\section*{Why does the ballistic saturation current of a degenerate HEMT contain $\sqrt{4\pi n_s}$?}

I am modelling an In$_x$Ga$_{1-x}$As HEMT with $x=0.7$ at strong overdrive. The channel is ballistic, one subband is occupied and the temperature is low. For the saturation current per width I was given
\[
\frac{I}{W}=\frac{8q\hbar\,n_s^{3/2}}{3m\sqrt{\pi}},
\]
together with the statement that this is $qn_s$ times an injection velocity $\frac{4}{3\pi}\hbar\sqrt{4\pi n_s}/m$. The Fermi wave vector I know for a two-dimensional electron gas is $\sqrt{2\pi n_s}$, not $\sqrt{4\pi n_s}$. Which one belongs here, where does $4/(3\pi)$ come from, and why does the current stop depending on the drain voltage?

\section*{Answer}

The formula is right, and $\sqrt{4\pi n_s}$ belongs in it. In saturation the electrons at the top of the source--drain barrier fill half a disk in $k$-space instead of a full one. The same density then needs a disk of twice the area, so its radius is larger by $\sqrt2$. The factor $4/(3\pi)$ is the mean forward velocity in that half disk, divided by the velocity at its rim. The derivation follows.

\subsection*{Premises and conventions}

Let $x$ point from source to drain and $y$ along the gate width $W$. The elementary charge is $q>0$, and $I$ is counted positive when electrons flow from source to drain. The drain--source voltage is $V\ge 0$.

\begin{enumerate}
\item One subband is occupied. It is spin-degenerate, isotropic and parabolic, with the same effective mass $m$ along the whole channel. Its bottom $U(x)$ depends on $x$ alone and has a single maximum at $x_0$, the barrier top. Energies are measured from there, so $U(x_0)=0$.
\item Electrons move without scattering between the contacts. $U(x)$ varies slowly enough for classical trajectories: there is no tunnelling through the barrier and no reflection above it.
\item Source and drain are reservoirs that absorb every arriving electron. They emit electrons with Fermi--Dirac occupation at electrochemical potentials $\mu_S$ and $\mu_D=\mu_S-qV$, in the limit $T\to0$.
\item The gate fixes the sheet density $n_s$ at the barrier top, independently of $V$.
\item The width is large, so that $k_y$ may be treated as continuous. Periodic boundary conditions in $y$ are used for counting.
\end{enumerate}

Premise 4 means that $\mu_S$, measured from the barrier top, is not given in advance. It adjusts until the density is $n_s$.

\subsection*{Step 1: which states are filled at the barrier top}

Since $U$ does not depend on $y$, $k_y$ is conserved along a trajectory. Total energy is conserved too, and therefore so is the longitudinal part
\begin{equation}
E_x=U(x)+\frac{\hbar^2k_x(x)^2}{2m}.
\label{eq:ex}
\end{equation}
Take an electron at $x_0$ with $k_x>0$ and follow it backwards in time. Because $U(x)\le U(x_0)=0$ everywhere, equation \eqref{eq:ex} gives
\begin{equation}
\frac{\hbar^2k_x(x)^2}{2m}=E_x-U(x)\ \ge\ E_x=\frac{\hbar^2k_x(x_0)^2}{2m}>0 .
\end{equation}
Its longitudinal velocity never passes through zero, so it never turned round. It came from the source. By the same argument, an electron at $x_0$ with $k_x<0$ came from the drain.

Without collisions the occupation of a phase-space cell is constant along its trajectory (Liouville's theorem). A state at $x_0$ therefore has the occupation of the reservoir from which it came, taken at its total energy $E=\hbar^2k^2/2m$, where $k^2=k_x^2+k_y^2$. For $T\to0$ this occupation is 1 below the electrochemical potential and 0 above it. The filled region consists of two half disks:
\begin{equation}
k_x>0,\ k<k_S
\qquad\mbox{and}\qquad
k_x<0,\ k<k_D ,
\label{eq:disks}
\end{equation}
with radii given by
\begin{equation}
\frac{\hbar^2k_S^2}{2m}=\mu_S,
\qquad
\frac{\hbar^2k_D^2}{2m}=\max(\mu_S-qV,\,0).
\label{eq:radii}
\end{equation}
The maximum expresses that a drain potential below the barrier top fills no state there.

\subsection*{Step 2: density}

Per unit area there are $2/(2\pi)^2$ states per unit area of $k$-space, the factor 2 being spin. The half disks have areas $\pi k_S^2/2$ and $\pi k_D^2/2$, so
\begin{equation}
n_s=\frac{2}{(2\pi)^2}\left(\frac{\pi k_S^2}{2}+\frac{\pi k_D^2}{2}\right)
=\frac{k_S^2+k_D^2}{4\pi}.
\label{eq:n}
\end{equation}

This settles the question of the two wave vectors. At $V=0$ the radii are equal, and \eqref{eq:n} gives the familiar $k_S=k_D=\sqrt{2\pi n_s}$. If the drain half is empty, $k_D=0$ and
\begin{equation}
k_S=k_F\equiv\sqrt{4\pi n_s}.
\label{eq:kf}
\end{equation}
From here on, $k_F$ denotes this half-disk radius.

\subsection*{Step 3: current}

In the steady state the current through every cross-section is the same, so it may be evaluated at $x_0$, where the occupation is known. An electron there has longitudinal velocity $v_x=\hbar k_x/m=(\hbar k/m)\cos\theta$, where $\theta$ is the angle from the $x$ axis. The source half disk contributes
\begin{equation}
\frac{I_S}{W}
=\frac{2q}{(2\pi)^2}\int_{-\pi/2}^{\pi/2}\!d\theta\int_0^{k_S}\!k\,dk\;\frac{\hbar k}{m}\cos\theta .
\end{equation}
The angular integral is 2 and the radial integral is $k_S^3/3$. Hence
\begin{equation}
\frac{I_S}{W}=\frac{2q}{4\pi^2}\cdot\frac{\hbar}{m}\cdot2\cdot\frac{k_S^3}{3}
=\frac{q\hbar k_S^3}{3\pi^2m}.
\label{eq:is}
\end{equation}
The drain half disk gives the same expression with $k_D$ and the opposite sign, because its electrons move towards the source. The net current is
\begin{equation}
\frac{I}{W}=\frac{q\hbar}{3\pi^2m}\left(k_S^3-k_D^3\right).
\label{eq:i}
\end{equation}

\subsection*{Step 4: why the current saturates}

Suppose first that the drain still fills states at the barrier top. Subtracting the two relations in \eqref{eq:radii} and rearranging \eqref{eq:n} gives
\begin{equation}
k_S^2-k_D^2=\frac{2mqV}{\hbar^2},
\qquad
k_S^2+k_D^2=k_F^2 .
\label{eq:pair}
\end{equation}
Define the voltage at which the two right-hand sides are equal,
\begin{equation}
V_{\rm sat}=\frac{\hbar^2k_F^2}{2mq}=\frac{2\pi\hbar^2n_s}{mq},
\label{eq:vsat}
\end{equation}
and let $u=V/V_{\rm sat}$. Then
\begin{equation}
k_S^2=\frac{1+u}{2}\,k_F^2,
\qquad
k_D^2=\frac{1-u}{2}\,k_F^2 .
\label{eq:ku}
\end{equation}
Inserting this into \eqref{eq:i} yields, for $0\le u\le1$,
\begin{equation}
\frac{I}{W}=\frac{q\hbar k_F^3}{3\pi^2m}\,g(u),
\qquad
g(u)=\left(\frac{1+u}{2}\right)^{3/2}-\left(\frac{1-u}{2}\right)^{3/2}.
\label{eq:iv}
\end{equation}
The derivative is
\begin{equation}
g'(u)=\frac34\left(\sqrt{\frac{1+u}{2}}+\sqrt{\frac{1-u}{2}}\right)>0 ,
\end{equation}
so the current rises steadily from $g(0)=0$ to $g(1)=1$.

For $u>1$, equation \eqref{eq:ku} would require $k_D^2<0$. The supposition of a partly filled drain half therefore fails, and $k_D=0$. Equation \eqref{eq:n} then fixes $k_S=k_F$ whatever the value of $V$, and \eqref{eq:i} gives a constant current. Saturation sets in at $V=V_{\rm sat}$, when the drain electrochemical potential has dropped to the barrier top.

As the drain half empties, the source half has to take over its electrons. By \eqref{eq:radii} and \eqref{eq:ku}, $\mu_S$ doubles, from $qV_{\rm sat}/2$ at $V=0$ to $qV_{\rm sat}$ in saturation. The barrier top sinks by $qV_{\rm sat}/2$ relative to the source potential.

\subsection*{Step 5: the result}

For $V\ge V_{\rm sat}$, put $k_D=0$ and $k_S=k_F$ in \eqref{eq:i}. With $k_F^3=(4\pi n_s)^{3/2}=8\pi^{3/2}n_s^{3/2}$,
\begin{equation}
\frac{I}{W}=\frac{q\hbar}{3\pi^2m}\,8\pi^{3/2}n_s^{3/2}
=\frac{8q\hbar\,n_s^{3/2}}{3m\sqrt{\pi}} .
\label{eq:result}
\end{equation}
The injection velocity is defined by $I/W=qn_sv_{\rm inj}$. Dividing $q\hbar k_F^3/(3\pi^2m)$ by $qn_s=qk_F^2/(4\pi)$ gives
\begin{equation}
v_{\rm inj}=\frac{4}{3\pi}\,\frac{\hbar k_F}{m}
=\frac{4}{3\pi}\,\frac{\hbar\sqrt{4\pi n_s}}{m}.
\label{eq:vinj}
\end{equation}

The prefactor is a product of two averages over the half disk. The mean speed in a uniformly filled disk is
\begin{equation}
\frac{\int_0^{k_F}(\hbar k/m)\,k\,dk}{\int_0^{k_F}k\,dk}=\frac23\,\frac{\hbar k_F}{m},
\end{equation}
and the mean of $\cos\theta$ over $-\pi/2<\theta<\pi/2$ is $2/\pi$. Their product is $4/(3\pi)$ times the rim velocity.

If you prefer the zero-bias wave vector, write $k_F=\sqrt2\,\sqrt{2\pi n_s}$. The prefactor then becomes $4\sqrt2/(3\pi)$. Keeping $4/(3\pi)$ while inserting $\sqrt{2\pi n_s}$ makes the current too small by a factor $\sqrt2$.

Since $v_{\rm inj}\propto\sqrt{n_s}$, more charge at the barrier top also means faster charge. Differentiating \eqref{eq:result},
\begin{equation}
\frac{d(I/W)}{dn_s}=\frac32\,qv_{\rm inj}=\frac{2}{\pi}\,q\,\frac{\hbar k_F}{m}.
\label{eq:slope}
\end{equation}
This is what electrons added at the rim must carry: they have the full speed $\hbar k_F/m$ and the mean direction cosine $2/\pi$.

\subsection*{Step 6: the same current from transverse modes}

A second count groups the states by $k_y$. In saturation, a mode with given $k_y$ is filled for $0<k_x<\sqrt{k_F^2-k_y^2}$. With both spins it carries
\begin{equation}
I(k_y)=2q\int_0^{\sqrt{k_F^2-k_y^2}}\frac{dk_x}{2\pi}\,\frac{\hbar k_x}{m}
=\frac{2q}{h}\left(\mu_S-\frac{\hbar^2k_y^2}{2m}\right),
\label{eq:mode}
\end{equation}
where $h=2\pi\hbar$ and $\mu_S=\hbar^2k_F^2/2m$. The modes are spaced by $2\pi/W$, so
\begin{equation}
\frac{I}{W}=\int_{-k_F}^{k_F}\frac{dk_y}{2\pi}\,\frac{2q}{h}\,\frac{\hbar^2(k_F^2-k_y^2)}{2m}
=\frac{q\hbar}{4\pi^2m}\cdot\frac{4k_F^3}{3}
=\frac{q\hbar k_F^3}{3\pi^2m},
\end{equation}
in agreement with \eqref{eq:is} at $k_S=k_F$.

The low-voltage end of \eqref{eq:iv} can be checked in the same way. There $g'(0)=3/(2\sqrt2)$, and the conductance per width is
\begin{equation}
\frac{1}{W}\left.\frac{dI}{dV}\right|_{V=0}
=\frac{q\hbar k_F^3}{3\pi^2m}\,\frac{3}{2\sqrt2\,V_{\rm sat}}
=\frac{2q^2}{h}\,\frac{\sqrt{2\pi n_s}}{\pi}.
\end{equation}
The last factor is the number of modes per width at zero bias, since $k_y$ then runs from $-\sqrt{2\pi n_s}$ to $\sqrt{2\pi n_s}$ with spacing $2\pi/W$. Each mode contributes the conductance quantum $2q^2/h$. Both wave vectors thus appear in one current--voltage curve: $\sqrt{2\pi n_s}$ sets its initial slope and $\sqrt{4\pi n_s}$ its plateau.

\subsection*{Numbers for your channel}

Take a model channel of the In$_x$Ga$_{1-x}$As kind, $x=0.7$, with an assumed effective mass $m=0.04\,m_e$, where $m_e$ is the free-electron mass. Let the strong overdrive correspond to a given barrier-top density $n_s=0.02$ nm$^{-2}$, and let the drain voltage be $V=0.5$ V. The temperature is taken to zero, as in the premises.

Equation \eqref{eq:kf} gives $k_F=$ 0.501 nm$^{-1}$. The source potential then lies 239 meV above the barrier top, and \eqref{eq:vsat} gives $V_{\rm sat}=$ 0.239 V. The applied drain voltage exceeds this, so the saturation formula applies.

The rim velocity $\hbar k_F/m$ is 1450 nm/ps. Multiplying by $4/(3\pi)$ gives $v_{\rm inj}=$ 616 nm/ps, and from \eqref{eq:result}
\[
\frac{I}{W}=1.97\ \mathrm{A/mm}.
\]
This is the saturation current of the model with the assumed mass. At fixed $n_s$ it scales as $1/m$.

The net current levels off at $V_{\rm sat}$, where the contribution from the drain has fallen to zero and that from the source has stopped rising. The figure shows both contributions and their difference $I/W$ against the drain voltage, at fixed $n_s=0.02$ nm$^{-2}$ and $m=0.04\,m_e$ and in the limit $T\to0$.

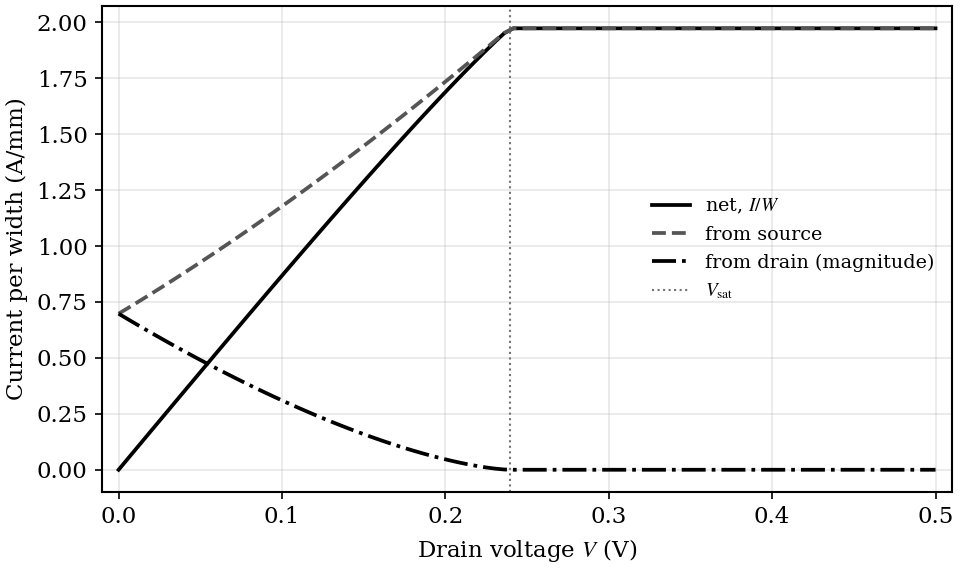

